# Parabolic silicide growth during a linear temperature ramp

A planar Pt$_2$Si layer grows between platinum and silicon while the temperature rises at a constant rate. Its thickness follows from the diffusion flux through the layer and from one integral over temperature. That integral is evaluated below with explicit bounds on its remainder.

## Premises and conventions

The layer occupies $0<y<x(t)$, where $x$ is its thickness. Temperatures are absolute, $k$ is the Boltzmann constant and $E$ is an energy per atom. The premises are:

1. **One growing phase.** Pt$_2$Si is the one silicide that forms, and neither platinum nor silicon is used up during the ramp.
2. **One mobile species.** A single species crosses the layer, with flux $J=-M(\mu,T)\,\partial\mu/\partial y$, where $\mu$ is its chemical potential and $M>0$ its transport coefficient.
3. **Diffusion control.** Both interfaces are in local equilibrium, so the boundary values $\mu(0)=\mu_0(T)$ and $\mu(x)=\mu_x(T)$, with $\mu_0>\mu_x$, depend on temperature alone.
4. **Quasi-steady flux.** At each instant $J$ has the same value at every $y$ in the layer.
5. **Constant volume per atom.** Each transported atom adds the constant silicide volume $\Omega$ at the interface $y=x$.
6. **Linear ramp.** The layer has the uniform temperature $T=T_0+bt$, with $b>0$ and $T_0>0$.
7. **No initial layer.** $x=0$ at $t=0$.

An Arrhenius premise for the growth coefficient is added once that coefficient has been defined.

## From the flux to the parabolic law

Integrate the flux relation of premise 2 across the layer. By premise 4, $J$ can be taken outside the integral:

$$
Jx=-\int_0^x M\,\frac{\partial\mu}{\partial y}\,dy=\int_{\mu_x(T)}^{\mu_0(T)}M(\mu,T)\,d\mu\equiv\Lambda(T).
$$

By premise 3, $\Lambda$ depends on temperature but not on thickness. Premise 5 gives the growth rate

$$
\frac{dx}{dt}=\Omega J=\frac{\Omega\Lambda(T)}{x}.
$$

Multiplication by $2x$ yields

$$
\frac{d(x^2)}{dt}=K(T),\qquad K(T)\equiv 2\Omega\Lambda(T). \tag{1}
$$

This fixes the convention for $K$: at constant temperature, a layer that starts from zero thickness obeys $x^2=Kt$. If a coefficient $K'$ is instead defined by $dx/dt=K'/x$, then $K'=K/2$, and this factor must be included before the formulas below are used.

The remaining premise is

$$
K(T)=K_0\,e^{-E/kT}, \tag{2}
$$

with $K_0>0$ and $E>0$ constant between $T_0$ and the final temperature.

## From time to temperature

Along the ramp $dt=dT/b$. Integration of (1) from the start of the ramp, with $x=0$ there, gives

$$
x^2(T)=\frac{K_0}{b}\int_{T_0}^{T}e^{-E/kT'}\,dT'. \tag{3}
$$

Introduce

$$
v=\frac{E}{kT'},\qquad u=\frac{E}{kT},\qquad u_0=\frac{E}{kT_0}.
$$

Then $T'=E/(kv)$ and $dT'=-(E/k)\,dv/v^2$. The minus sign reverses the limits, so that

$$
x^2(T)=\frac{K_0E}{bk}\int_u^{u_0}\frac{e^{-v}}{v^2}\,dv
=\frac{K_0E}{bk}\,\bigl[G_2(u)-G_2(u_0)\bigr], \tag{4}
$$

where

$$
G_n(u)\equiv\int_u^\infty\frac{e^{-v}}{v^n}\,dv .
$$

The term $G_2(u_0)$ is the contribution that the integral would collect between zero temperature and $T_0$.

## Evaluation of the integral

The derivative

$$
\frac{d}{dv}\left(-\frac{e^{-v}}{v^n}\right)=\frac{e^{-v}}{v^n}+n\,\frac{e^{-v}}{v^{n+1}}
$$

is integrated from $u$ to infinity. The boundary term at infinity vanishes, which leaves the recursion

$$
G_n(u)=\frac{e^{-u}}{u^n}-n\,G_{n+1}(u). \tag{5}
$$

Using (5) for $n=2$ and then for $n=3$,

$$
G_2(u)=\frac{e^{-u}}{u^2}-2G_3(u)
=\frac{e^{-u}}{u^2}-\frac{2e^{-u}}{u^3}+6G_4(u).
$$

Factor out the first term and write

$$
G_2(u)=\frac{e^{-u}}{u^2}\,B(u),\qquad
B(u)=1-\frac2u+\rho(u),\qquad
\rho(u)=6u^2e^{u}G_4(u). \tag{6}
$$

The remainder can be bounded. For $v>u$ one has $v^{-n}<u^{-n}$, hence

$$
0<G_n(u)<\frac{1}{u^n}\int_u^\infty e^{-v}\,dv=\frac{e^{-u}}{u^n}. \tag{7}
$$

With $n=4$ this gives $0<\rho<6/u^2$. One more use of (5), $G_4=e^{-u}/u^4-4G_5$, together with (7) for $n=5$, sharpens the lower bound:

$$
\frac{6}{u^2}-\frac{24}{u^3}<\rho(u)<\frac{6}{u^2}. \tag{8}
$$

Thus $\rho=6/u^2+O(u^{-3})$ as $u\to\infty$.

The factor $B(u)$ of (6), found by numerical integration, is plotted against $u=E/kT$ together with $1-2/u$ and the two bounds that follow from (8); no other parameter enters. The bounds enclose $B$ ever more tightly as $u$ grows. The two-term form lies below $B$ throughout the plotted range and approaches it at large $u$.

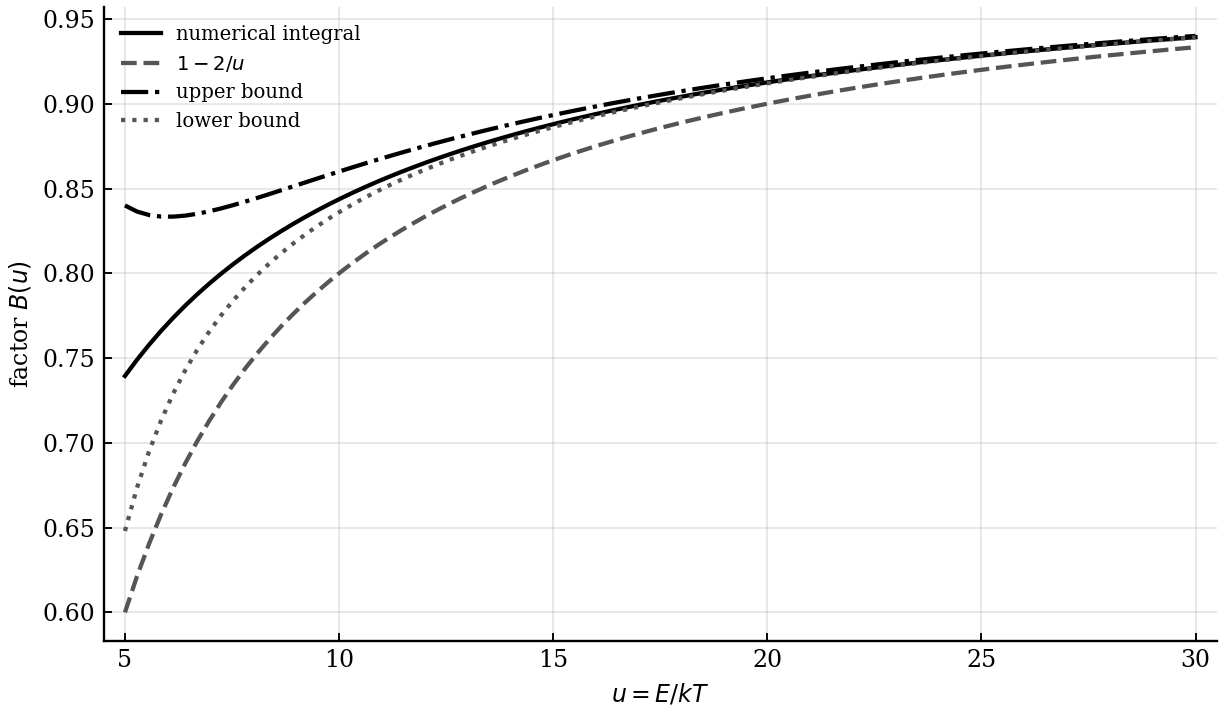

## The start of the ramp

Divide $G_2(u_0)$ by the leading factor $e^{-u}/u^2$ and call the ratio $\delta$. By (7) with $n=2$, and with $u/u_0=T_0/T$,

$$
0<\delta<\left(\frac{T_0}{T}\right)^2e^{-(u_0-u)}
=\left(\frac{T_0}{T}\right)^2\exp\!\left[-\frac{E}{kT}\left(\frac{T}{T_0}-1\right)\right]. \tag{9}
$$

For a fixed ratio $T/T_0>1$ this bound decreases exponentially as $kT/E\to0$. It therefore falls below every power of $kT/E$ and can be absorbed into the remainder of the expansion.

## Result

Insert (6) and the definition of $\delta$ into (4). The prefactor becomes

$$
\frac{K_0E}{bk}\,\frac{1}{u^2}=\frac{K_0E}{bk}\,\left(\frac{kT}{E}\right)^2=\frac{K_0kT^2}{bE},
$$

and therefore

$$
x^2(T)=\frac{K_0kT^2}{bE}\,e^{-E/kT}\left[1-\frac{2kT}{E}+\rho-\delta\right]. \tag{10}
$$

With (8) and (9), for fixed $T/T_0>1$ and $kT/E\to0$,

$$
\boxed{\,x^2(T)=\frac{K_0kT^2}{bE}\,e^{-E/kT}\left[1-\frac{2kT}{E}+O\!\left(\left(\frac{kT}{E}\right)^2\right)\right]\,} \tag{11}
$$

The square root, expanded to the same order, is

$$
x(T)=\left(\frac{K_0kT^2}{bE}\right)^{1/2}e^{-E/2kT}\left[1-\frac{kT}{E}+O\!\left(\left(\frac{kT}{E}\right)^2\right)\right].
$$

The thickness thus carries half the activation energy in its exponent. By (3), at fixed $T_0$ and $T$ it is proportional to $b^{-1/2}$.

## Two consequences

**Equivalent isothermal time.** Let $t_{\rm eq}$ be the time at the constant temperature $T$ that grows the same thickness from zero. By (1), $x^2=K(T)\,t_{\rm eq}$, and (10) gives

$$
t_{\rm eq}=\frac{kT^2}{bE}\left[1-\frac{2kT}{E}+\rho-\delta\right]. \tag{12}
$$

To leading order, the ramp acts like an anneal at its final temperature that lasts as long as the ramp takes to cover the interval $kT^2/E$.

**Activation energy from several heating rates.** Let $T_f$ be the temperature at which a fixed thickness $x_f$ is reached, and set $u=E/kT_f$. With $\delta$ set to zero, (10) becomes

$$
\frac{b}{T_f^2}=\frac{K_0k}{E\,x_f^2}\,e^{-u}B(u).
$$

The definition of $G_2$ gives $G_2'(u)=-e^{-u}/u^2$. Differentiating the logarithm of $G_2=e^{-u}u^{-2}B$ then yields

$$
-1-\frac2u+\frac{B'}{B}=-\frac1B .
$$

At fixed $x_f$ it follows that

$$
\frac{d\ln(b/T_f^2)}{du}=-1+\frac{B'}{B}=\frac2u-\frac1B .
$$

From (6) and (8), $1/B=1+2/u-2/u^2+O(u^{-3})$. The terms of first order cancel, and since $u=E/kT_f$,

$$
\frac{d\ln(b/T_f^2)}{d(1/kT_f)}=-E\left[1-2\left(\frac{kT_f}{E}\right)^2+O\!\left(\left(\frac{kT_f}{E}\right)^3\right)\right]. \tag{13}
$$

A plot of $\ln(b/T_f^2)$ against $1/kT_f$ therefore has the slope $-E$ up to a relative correction of second order in $kT_f/E$.

## Numerical illustration

Consider a model Pt$_2$Si layer in a rapid thermal processor. The ramp starts at $T_0=$ 300 K, rises at $b=$ 50 K/s and ends at $T=$ 700 K, which takes 8.0 s. The growth parameters are assumed: $E=$ 1.5 eV and $K_0=$ 1 cm²/s in the convention of (1). The thicknesses below are results of this model.

The reduced activation energy at the end of the ramp is $u=E/kT=$ 24.87. The successive steps are:

| Quantity | Value |
|---|---|
| Growth coefficient $K(T)$ at the end of the ramp | 1.59 × 10⁻¹¹ cm²/s |
| Temperature interval $kT^2/E$ | 28.1 K |
| Thickness from the leading term, bracket set to 1 | 29.89 nm |
| Thickness from (11), bracket $1-2kT/E$ | 28.66 nm |
| Thickness from numerical integration of (3) | 28.79 nm |
| Upper bound on $\delta$ from (9) | 7.3 × 10⁻¹⁶ |

The bound $\rho<6/u^2$ places the thickness below 28.81 nm. The numerically integrated value lies between the value from (11) and this upper bound.

By (12), with the bracket $1-2kT/E$, the equivalent isothermal time at 700 K is 0.518 s. In this model, the ramp to 700 K at 50 K/s grows a Pt$_2$Si layer of **28.7 nm** according to (11).